# Tethered residue after chain scission and wet development

**Model and conventions.** A diblock chain has a removable block of $N$ repeat units joined to a second block at one junction. The units are numbered $k=1,\dots,N$ from the junction outwards. One breakable link joins each pair of neighbouring units, so the block has $N-1$ links. The following premises hold throughout:

- Exposure breaks each link with probability $p$, independently of the others, and broken links stay broken. Write $q=1-p$.
- The junction and the second block stay intact.
- The developer removes every detached piece and leaves every tethered unit in place.
- Units have equal mass, and tethered units lose none of it.

The tethered length $L$ is the number of removable-block units still connected to the junction. The residue fraction is $f=\langle L\rangle/N$, with the average taken over chains. UV photons and electrons enter the statistics through $p$ alone.

## Problem 1: How long is the tethered stub?

(a) Find the probability that unit $k$ stays tethered.

(b) Find the distribution of $L$ and show that it is normalised.

(c) Write it out for $N=4$.

### Solution

**(a)** Unit $k$ is connected to the junction through links $1,\dots,k-1$. The block is linear, so there is no second path. All $k-1$ links must survive:

$$P(L\ge k)=q^{k-1},\qquad k=1,\dots,N.$$

For $k=1$ the probability is 1, because the junction is intact. At least one unit therefore stays on every chain.

**(b)** For $k<N$, the stub ends at unit $k$ if the first $k-1$ links survive and link $k$ breaks. For $k=N$, all $N-1$ links survive and no further link exists:

$$P(L=k)=p\,q^{k-1}\quad(1\le k\le N-1),\qquad P(L=N)=q^{N-1}.$$

The sum over the shorter stubs is

$$\sum_{k=1}^{N-1}p\,q^{k-1}=1-q^{N-1}.$$

Adding $P(L=N)$ gives 1.

Links beyond the first break do not enter. They cut material that is already detached.

**(c)** Three links give four possible stubs:

| Tethered length | Condition | Probability |
|---|---|---|
| 1 | link 1 broken | $p$ |
| 2 | link 1 intact, link 2 broken | $pq$ |
| 3 | links 1 and 2 intact, link 3 broken | $pq^2$ |
| 4 | all links intact | $q^3$ |

## Problem 2: What fraction of the block remains?

(a) Derive $f$ for $0<p\le1$.

(b) Check the ends $p\to0$ and $p=1$.

(c) Show that more scission lowers the residue when $N\ge2$.

### Solution

**(a)** The length $L$ is a count of tethered units. Give each unit an indicator that equals 1 if it is tethered and 0 if it is not. The mean of the indicator is the probability from Problem 1, and means add:

$$\langle L\rangle=\sum_{k=1}^{N}P(L\ge k)=\sum_{k=1}^{N}q^{k-1}=\frac{1-q^N}{1-q}.$$

With $1-q=p$ and division by $N$,

$$\boxed{\,f=\frac{1-(1-p)^N}{Np}\,}$$

The exponent is $N$ although the block has $N-1$ links. The sum has $N$ terms, one per unit, and its first term belongs to the unit held by the intact junction.

**(b)** For small $p$, $(1-p)^N=1-Np+O(p^2)$. The numerator is then $Np+O(p^2)$, and $f\to1$: the uncut block stays whole. At $p=1$ the formula gives $f=1/N$: the first unit stays on the junction and the other $N-1$ units leave.

**(c)** In the form

$$f=\frac1N\left(1+q+q^2+\dots+q^{N-1}\right)$$

every term after the first falls as $p$ rises. Hence $f$ falls strictly from 1 to $1/N$. The value $1/N$ is the floor set by the intact junction.

## Problem 3: Can the cuts be counted instead?

Let $C$ be the number of broken links in the removable block.

(a) Find the mean residue fraction of chains with exactly $C=c$ cuts.

(b) Average over $C$ and recover $f$.

(c) Compare $f$ with the estimate "one piece out of the mean number of pieces".

### Solution

**(a)** With $c$ cuts the block forms $c+1$ pieces whose lengths add to $N$. Every pattern with $c$ cuts has the same weight $p^c q^{N-1-c}$. Permuting the piece lengths turns one such pattern into another of equal weight. The first piece therefore has the same mean length as any other piece:

$$\langle L\rangle_c=\frac{N}{c+1},\qquad f_c=\frac1{c+1}.$$

**(b)** The $N-1$ independent links give a binomial distribution for $C$:

$$f=\sum_{c=0}^{N-1}\binom{N-1}{c}\frac{p^c q^{N-1-c}}{c+1}.$$

Use

$$\frac1{c+1}\binom{N-1}{c}=\frac1N\binom{N}{c+1}$$

and set $j=c+1$:

$$f=\frac1{Np}\sum_{j=1}^{N}\binom Nj p^j q^{N-j}=\frac{1-q^N}{Np}.$$

The last step uses the binomial theorem: the full sum from $j=0$ is 1, and the missing term is $q^N$. The result agrees with Problem 2.

**(c)** The mean number of pieces is $1+(N-1)p$. The function $1/(1+C)$ is convex in $C$, so Jensen's inequality gives

$$f=\left\langle\frac1{1+C}\right\rangle\ge\frac1{1+(N-1)p}.$$

For $0<p<1$ and $N\ge2$ the number of cuts varies from chain to chain, and the inequality is strict. Chains with few cuts keep long stubs, and these raise the mean above the estimate.

## Problem 4: What happens when many cuts occur?

(a) Find the relative error of $f\approx1/(Np)$.

(b) Give a sufficient condition for a relative error no larger than $\varepsilon$.

(c) Find the limit of $f$ for a long block at fixed $x=Np$.

### Solution

**(a)** The difference is

$$\frac1{Np}-f=\frac{q^N}{Np}.$$

Relative to $1/(Np)$, the error is $q^N$. The simple form lies above $f$ for $0<p<1$ and equals it at $p=1$.

**(b)** For $0\le p<1$, $\ln(1-p)\le-p$. Hence

$$q^N=e^{N\ln(1-p)}\le e^{-Np}.$$

The bound also holds at $p=1$, where $q^N=0$. The error is at most $\varepsilon$ if

$$Np\ge\ln\frac1\varepsilon.$$

For $\varepsilon=$ 0.01, the condition is $Np\ge$ 4.61.

The mean number of cuts is $(N-1)p$, which is smaller than $Np$. When it grows without bound, $q^N\to0$ and

$$Np\,f\to1.$$

This is the meaning of "$f$ tends to $1/(Np)$": the ratio of the two quantities tends to 1, while both tend to zero.

**(c)** With $p=x/N$ and $N\to\infty$, $(1-x/N)^N\to e^{-x}$, so

$$f\to\frac{1-e^{-x}}{x}.$$

At finite $N$, the bound in (b) gives

$$\frac{1-e^{-Np}}{Np}\le f\le\frac1{Np}.$$

## Problem 5: How much does the residue scatter?

(a) Find the variance of $L$.

(b) Find its limit for a long block at fixed $p>0$.

(c) A feature contains $M$ independent chains, with $M$ fixed. Find the standard deviation of its residue fraction.

### Solution

**(a)** Since $L^2=\sum_{k=1}^{L}(2k-1)$,

$$\langle L^2\rangle=\sum_{k=1}^{N}(2k-1)q^{k-1}.$$

Differentiating the finite geometric sum with respect to $q$ gives

$$\sum_{k=1}^{N}kq^{k-1}=\frac{1-(1+Np)q^N}{p^2}.$$

Thus

$$\langle L^2\rangle=\frac{2[1-(1+Np)q^N]}{p^2}-\frac{1-q^N}{p}.$$

Subtract $\langle L\rangle^2=(1-q^N)^2/p^2$. The terms $-2q^N$ and $+2q^N$ cancel:

$$\sigma_L^2=\frac{1-q^{2N}-2Np\,q^N-p(1-q^N)}{p^2}.$$

For $N=1$ the numerator is $1-q^2-2pq-p^2=0$, as it must be for a stub of fixed length.

**(b)** At fixed $p>0$, both $q^N$ and $Nq^N$ vanish as $N\to\infty$. Then

$$\sigma_L^2\to\frac{1-p}{p^2},\qquad\frac{\sigma_L}{\langle L\rangle}\to\sqrt{1-p}.$$

For small $p$ in this limit, the scatter between chains is close to the mean stub length itself.

**(c)** The feature's residue fraction is the sum of $M$ independent lengths divided by $MN$. Variances add, so

$$\sigma_f=\frac{\sigma_L}{N\sqrt M}.$$

This is the scatter from random cuts at equal $p$ in every feature.

## Problem 6: How does flood dose set the link probability?

A uniform electron flood delivers charge $D$ per area. Each incident electron deposits energy $S$ per film depth, averaged over the area and including all secondary contributions. Each link receives scission events as an independent Poisson process. Let $Y$ be the number of such events per absorbed energy, counted with one link per repeat unit and including events on links already broken. The repeat unit has mass $m$, and the block has density $\rho$.

(a) Find the mean number $\lambda$ of events per link.

(b) Find $p$ and express $f$ through $\lambda$.

(c) By what factor does $f$ change when the dose is doubled?

(d) Find a dose that guarantees $f\le f_*$, where $1/N<f_*<1$.

### Solution

**(a)** The number of electrons per area is $D/e$, where $e$ is the elementary charge. The absorbed energy per volume is $SD/e$. A repeat unit occupies $v=m/\rho$, so

$$\lambda=\frac{Y S D}{e}\,\frac m\rho.$$

**(b)** A link survives if it receives no event. The Poisson probability of this is $e^{-\lambda}$:

$$p=1-e^{-\lambda}.$$

Further events on a broken link change nothing. Since $q=e^{-\lambda}$,

$$f=\frac{1-e^{-N\lambda}}{N(1-e^{-\lambda})}.$$

**(c)** Doubling the dose doubles $\lambda$. Factor both differences of squares:

$$\frac{f(2\lambda)}{f(\lambda)}=\frac{1-e^{-2N\lambda}}{1-e^{-N\lambda}}\,\frac{1-e^{-\lambda}}{1-e^{-2\lambda}}=\frac{1+e^{-N\lambda}}{1+e^{-\lambda}}.$$

For $\lambda>0$ the numerator exceeds 1 and the denominator is below 2. The ratio is therefore above $1/2$: doubling the dose removes less than half of the remaining residue.

**(d)** From Problem 4, $f\le1/(Np)$. Choosing $p_*=1/(Nf_*)$ is sufficient. Inversion of $p=1-e^{-\lambda}$ gives

$$\lambda_*=-\ln\left(1-\frac1{Nf_*}\right),\qquad D_*=\frac{e\rho\lambda_*}{YSm}.$$

At this dose the residue is $f=f_*(1-q_*^N)$ with $q_*=1-p_*$. It lies below the target by the relative amount $q_*^N$.

## Problem 7: PMMA cylinders after an electron-beam flood

A model diblock film contains upright PMMA cylinders in a matrix of the second block. Each PMMA block has $N=$ 300 units of mass 100.12 amu. The cylinders have diameter $d=$ 20 nm and height 30 nm. The flood dose is 100 µC/cm².

The assumed model parameters are a PMMA density of 1.2 g/cm³, a scission yield $Y=$ 0.015 per eV and an energy deposition $S=$ 1 eV/nm per incident electron. After development, the tethered units are assumed to dry into a layer of the same density, spread evenly over the cylinder wall. The matrix keeps its shape.

(a) Find $\lambda$ and $p$.

(b) Find the residue fraction and compare it with the two simple estimates.

(c) Find the open diameter.

(d) Find the scatter of the open diameter caused by random cuts.

(e) Find the dose for a residue fraction no larger than 0.05.

### Solution

**(a)** The volume per repeat unit is $v=$ 0.139 nm³. The absorbed energy density is 6.24 eV/nm³. Problem 6 gives

- $\lambda=$ 0.0130 events per link,
- $p=$ 0.0129.

The mean number of cuts per block is $(N-1)p=$ 3.85.

**(b)** The main result gives

$$f=\frac{1-(1-p)^N}{Np}.$$

Its value is $f=$ 0.253, or 25.3 % of the PMMA. The mean stub has 76.0 units. A fraction $q^{N-1}=$ 0.0207 of the blocks has no cut at all.

The estimates compare as follows:

| Expression | Value |
|---|---|
| $1/[1+(N-1)p]$ | 0.206 |
| $f$ | 0.253 |
| $1/(Np)$ | 0.259 |

The order agrees with Problems 3 and 4. The relative error of $1/(Np)$ is $q^N=$ 0.0204.

**(c)** The dried residue fills a ring between the open diameter $d_o$ and the original diameter $d$. The cylinder height cancels from the volume balance:

$$d^2-d_o^2=f d^2,\qquad d_o=d\sqrt{1-f}.$$

The open diameter is 17.3 nm, and the residual layer on the wall is 1.36 nm thick.

The same formulas at higher doses give:

| Dose (µC/cm²) | $f$ | Open diameter (nm) |
|---|---|---|
| 100 | 0.253 | 17.3 |
| 200 | 0.130 | 18.7 |
| 400 | 0.0659 | 19.3 |

Each doubling leaves more than half of the previous residue, as derived in Problem 6.

How well do the two simple estimates follow the residue fraction as the dose changes? The plot shows $f$ and both estimates against dose for the PMMA block with $N=$ 300 and the same density, yield and energy deposition. At low dose $1/(Np)$ rises above 1 and fails, while $1/[1+(N-1)p]$ stays just below $f$; at high dose all three curves draw together.

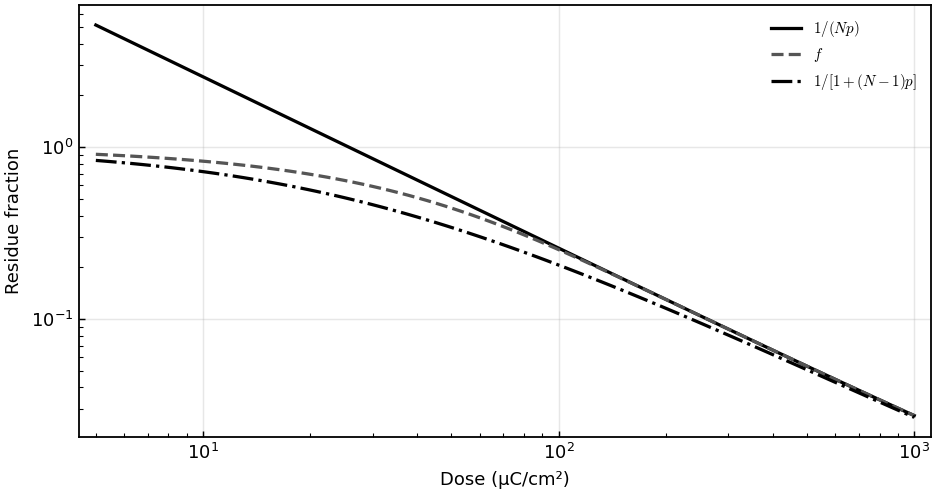

**(d)** One chain contributes a PMMA volume $Nv$. The cylinder volume divided by $Nv$ gives $M=$ 227 chains. Problem 5 gives $\sigma_L=$ 70.7 units and $\sigma_f=$ 0.0156.

To first order in the scatter of $f$,

$$\sigma_{d_o}=\left|\frac{\mathrm d d_o}{\mathrm d f}\right|\sigma_f=\frac{d\,\sigma_f}{2\sqrt{1-f}}.$$

The result is 0.181 nm. It describes cylinders with equal dimensions, equal chain numbers and equal dose.

**(e)** The target requires $p_*=1/(Nf_*)=$ 0.0667 and $\lambda_*=$ 0.0690. Since $\lambda$ is proportional to dose,

$$D_*=D\,\frac{\lambda_*}{\lambda}.$$

The dose is 532 µC/cm², which is 5.32 times the original dose. The residue then lies below the target by the relative amount $q_*^N=$ 1.0 × 10⁻⁹. The open diameter at the target residue is 19.5 nm.

These values belong to the model with its assumed density, yield, energy deposition and dried layer. Within it, the residue follows from the first surviving run of links next to the junction, and the intact junction keeps at least $1/N$ of the block in place at any dose.